EXCITATION SATURATION IN AN IONISING PLASMA: THE p⁻⁶ LAW AND THE GRIEM AND BYRON BOUNDARIES

1. Results

A hydrogen-like atom or ion of nuclear charge Z has levels of principal quantum number p, statistical weight g(p) = 2p² and ionisation energy E(p) = Z²Ry/p². Its level densities are n(p), and η(p) = n(p)/g(p) is the population per state. The electron density is ne. The electron temperature Te is written as an energy, and θ = Te/(Z²Ry).

(a) Saturation law. If a constant flux climbs the ladder by one-way steps p → p+1 whose rate coefficient grows as p⁴, then

n(p) ∝ p⁻⁴ and η(p) ∝ p⁻⁶.

(b) Griem boundary. Collisional excitation out of a level equals its radiative decay at

p_G = C (ne/Z⁷)^(−2/17), with ne in cm⁻³.

For the rate constant k = 3 × 10⁻⁷ cm³/s, an assumed parameter of the model defined in premise 3, C = 95.7. Above p_G collisions dominate, and the flux in (a) becomes constant.

(c) Byron boundary. To leading order in 1/p, the steps p → p+1 and p → p−1 out of a level are equally frequent at

p_B = √(Z²Ry/(3Te)).

Above p_B the upward step is the more frequent one.

(d) Effect of returning steps. If downward steps are kept in the flux balance and no population returns from the continuum, the law at p → ∞ becomes η(p) ∝ p⁻⁵. The exponent 6 thus belongs to the one-way premise.

2. Premises

1. Sublevels of each p are populated according to their statistical weights. Collisional steps connect neighbouring levels.

2. Free electrons have a Maxwellian distribution, so upward and downward rate coefficients obey detailed balance at Te.

3. The upward rate coefficient is K(p, p+1) = k p⁴/Z³, where k depends on θ. Section 3 derives this form for high levels.

4. Radiative decay follows the Kramers oscillator strengths. For a lower level q and an upper level p,

f(q, p) = [32/(3π√3)] (1/q² − 1/p²)⁻³/(q⁵p³).

5. Excited levels are in a quasi-steady state. For results (a) and (b), the balance of a level contains excitation from the level below, excitation to the level above and radiative decay. Downward collisions and radiative feeding from above are left out. Downward collisions are restored in section 7, where radiation is left out.

3. Why the rate coefficient grows as p⁴

Take a Bethe-type cross-section for p → p+1 at electron energy E above the gap ΔE = E(p) − E(p+1):

σ(E) = C₀ a₀² Ry² f(p, p+1)/(E ΔE), with C₀ a constant.

The Maxwellian average needs the mean of v/E over energies above ΔE. Since v = √(2E/me), the factor v√E/E in the integrand is the constant √(2/me), and

⟨v/E⟩ = (2/√π) Te^(−3/2) √(2/me) ∫ e^(−E/Te) dE = √(8/(π me Te)) e^(−ΔE/Te),

where the integral runs from ΔE to infinity.

For large p, ΔE → 2Z²Ry/p³, so the exponential tends to 1 at fixed Te. In the same limit 1/p² − 1/(p+1)² → 2/p³, and premise 4 gives f(p, p+1) → 4p/(3π√3). Therefore

Ry² f/ΔE → 2Ry p⁴/(3π√3 Z²).

Inserting Te = θZ²Ry supplies a further factor 1/Z:

K(p, p+1) → k p⁴/Z³, with k = C₀ [2/(3π√3)] a₀² √(8Ry/(π me θ)).

This is premise 3. At fixed θ, k does not depend on Z.

4. Radiative decay as a power of p

The spontaneous transition probability follows from the absorption oscillator strength:

A(p, q) = 2α³ (ħω/Eh)² [g(q)/g(p)] f(q, p) Eh/ħ.

With ħω/Eh = (Z²/2)(1/q² − 1/p²) and g(q)/g(p) = q²/p², this becomes

A(p, q) = A₀Z⁴/[p³ q (p² − q²)], with A₀ = 16α³Eh/(3π√3 ħ) = 1.57 × 10¹⁰ s⁻¹.

The total decay probability is the sum over q = 1 to p−1. Write it as A(p) = A₀Z⁴ s(p)/p⁵, where

s(p) = Σ p²/[q(p² − q²)] = Σ [1/q + ½/(p−q) − ½/(p+q)].

In terms of the harmonic numbers H(m) = 1 + 1/2 + … + 1/m,

s(p) = (3/2)H(p−1) + ½H(p) − ½H(2p−1).

Since H(m) = ln m + γ + O(1/m), with γ Euler's constant, s(p) approaches

L(p) = (3/2)ln p + (3/2)γ − ½ ln 2.

A power law is obtained by matching the value and the logarithmic slope of L at one point. The slope is d ln L/d ln p = 3/(2L). It equals 1/2 where L = 3, which is at p* = 2^(1/3) e^(2−γ) = 5.23. The matched power is therefore c√p with c = 3/√p* = 1.31, and

A(p) ≈ c A₀ Z⁴ p^(−9/2).

For every integer p from 3 to 20.0, c√p agrees with the full sum s(p) to within one fifth.

5. Griem boundary and saturation law

Equate the rate of collisional excitation with that of radiative decay:

ne k p⁴/Z³ = c A₀ Z⁴ p^(−9/2).

Collecting powers gives p^(17/2) = (cA₀/k)(Z⁷/ne), hence

p_G = (cA₀/k)^(2/17) (ne/Z⁷)^(−2/17).

This is result (b), with C the first factor when cA₀/k is expressed in cm⁻³. Because k ∝ θ^(−1/2) at constant C₀, C ∝ θ^(1/17).

At any other level the ratio of the two rates is

ne K(p, p+1)/A(p) = (p/p_G)^(17/2).

Let Φ(p) = ne n(p) K(p, p+1) be the upward flux leaving level p. By premise 5, the flux entering a level equals its total loss:

Φ(p−1) = Φ(p) + n(p)A(p) = Φ(p)[1 + (p_G/p)^(17/2)].

The loss of flux above a starting level m can be bounded. Since ln(1+x) ≤ x for x ≥ 0, and since a sum of decreasing terms from m+1 onwards is smaller than the integral from m,

0 < ln[Φ(m)/Φ(∞)] < ∫ (p_G/p)^(17/2) dp = (2/15) m (p_G/m)^(17/2),

with the integral taken from m to infinity. The right-hand side tends to zero for m ≫ p_G, so Φ is constant in that limit.

Constant Φ means n(p)p⁴ = constant. Division by g(p) = 2p² gives

η(p) = η(m)(m/p)⁶,

which is result (a). The electron density cancels between gain and loss, so at a fixed population of level m the populations above it do not depend on ne. This is the saturation.

6. Byron boundary

Detailed balance for the pair p−1 and p reads

K(p, p−1) = K(p−1, p) [g(p−1)/g(p)] exp{[E(p−1) − E(p)]/Te}.

Divide by K(p, p+1). The rate coefficients contribute ((p−1)/p)⁴ and the weights ((p−1)/p)². The ratio R(p) of downward to upward steps out of level p is therefore

R(p) = (1 − 1/p)⁶ exp{(1/θ)[1/(p−1)² − 1/p²]}.

Its logarithm, with each of the two terms expanded to leading order in 1/p, is

ln R(p) ≈ −6/p + 2/(θp³) = −(6/p)(1 − p_B²/p²), with p_B² = 1/(3θ) = Z²Ry/(3Te).

This expression is positive below p_B and negative above it, which is result (c). The expansion presumes p_B ≫ 1. For a small p_B the zero of the full ln R(p) is to be used.

As p → ∞, R(p) → 1. Upward steps then outweigh downward ones by a vanishing fraction, so lying above p_B does not by itself justify the one-way premise.

7. The ladder with returning steps

Now keep the collisional steps in both directions and omit radiation. The net flux between p and p+1 is

J = ne K(p, p+1) g(p) {η(p) − η(p+1) exp[(E(p) − E(p+1))/Te]}.

Set η(p) = b(p) exp[E(p)/Te]. The two exponentials in the second term combine, leaving

b(p) − b(p+1) = B p⁻⁶ exp[−1/(θp²)], with B = JZ³/(2 ne k).

In the quasi-steady state J is the same for all p. If no population returns from the continuum, b → 0 as p → ∞, and adding the differences gives

η(p) = B exp[1/(θp²)] Σ q⁻⁶ exp[−1/(θq²)], summed over q ≥ p.

For p → ∞ the exponentials tend to 1 and the sum approaches ∫ q⁻⁶ dq = p⁻⁵/5. Hence η(p) → (B/5)p⁻⁵, which is result (d).

8. Illustration: Balmer levels in a hydrogen cascaded arc

Consider a hydrogen arc (Z = 1) with ne = 10¹⁵ cm⁻³ and Te = 1 eV, taken to be ionising. The rate constant k assumed in section 1 is used at this temperature, and the p⁴ law is extended as a model assumption to p = 3 and above. The populations below are therefore those of the model.

Griem boundary: p_G = 95.7 × (10¹⁵)^(−2/17) = 1.65. This lies below the lowest Balmer upper level, p = 3. At that level the ratio ne K(3, 4)/A(3), evaluated with the full radiative sum, is 185. The bound of section 5 with m = 3 gives ln[Φ(3)/Φ(∞)] < 0.00242, so radiation leaves the flux nearly constant along the Balmer levels.

Byron boundary: the leading-order formula gives p_B = 2.13. The full condition R(p) = 1 gives p = 2.72, which is also below 3.

The list gives four quantities for each upper level: the step ratio R; the one-way population η(p)/η(3) = (3/p)⁶; the same population ratio from the two-way sum of section 7; and the Balmer photon emission rate per volume relative to that of the line from p = 3. The last quantity uses the one-way law and A(p, 2):

n(p)A(p, 2)/[n(3)A(3, 2)] = (3/p)⁷ × 5/(p² − 4).

p = 3: R = 0.581; one-way 1; two-way 1; emission 1.
p = 4: R = 0.345; one-way 0.178; two-way 0.185; emission 0.0556.
p = 5: R = 0.356; one-way 0.0467; two-way 0.0525; emission 0.00667.
p = 6: R = 0.395; one-way 0.0156; two-way 0.0192; emission 0.00122.
p = 7: R = 0.438; one-way 0.00620; two-way 0.00827; emission 2.95 × 10⁻⁴.

The two-way sums were carried to q = 200. The omitted terms total less than 6.25 × 10⁻¹³ in units of B.

All five levels have R < 1. Between p = 3 and p = 7 the two-way ladder has the mean exponent ln[η(3)/η(7)]/ln(7/3) = 5.66, which lies between the high-level value 5 and the one-way value 6.

Relative to the one-way law, the two-way population rises steadily with p and approaches the p⁻⁵ limit of section 7. The plot shows η(p)/η(3) multiplied by (p/3)⁶, which makes the one-way law a horizontal line, for hydrogen at Te = 1 eV with radiation omitted. The curve for the two-way ladder is drawn continuously through the integer levels.

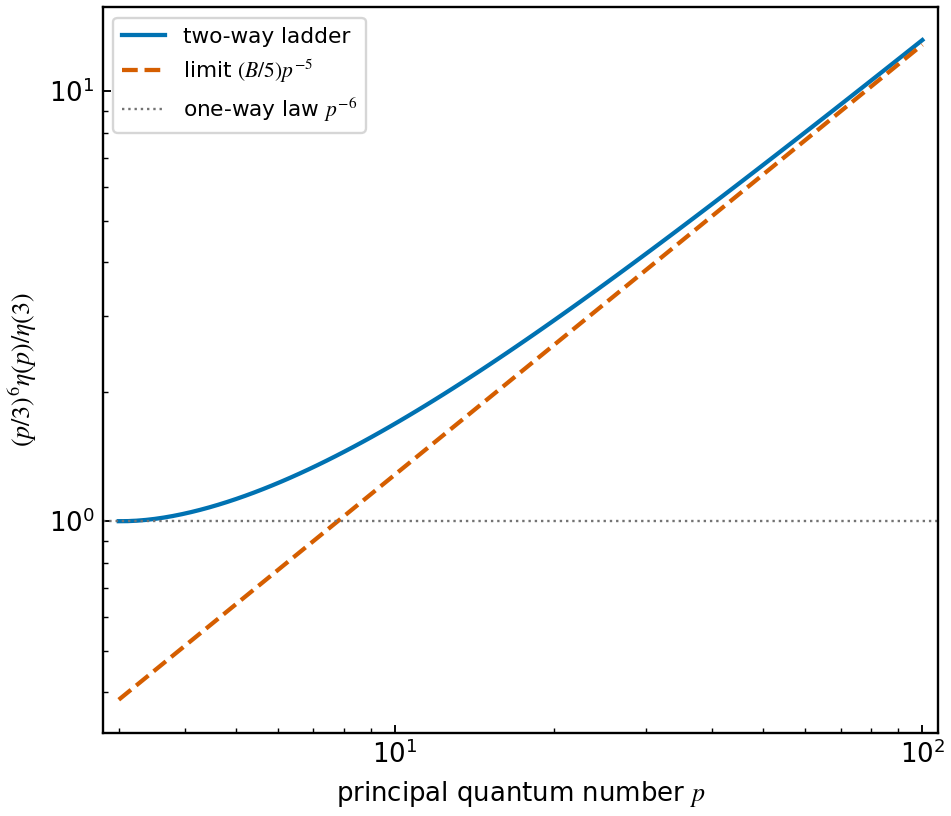

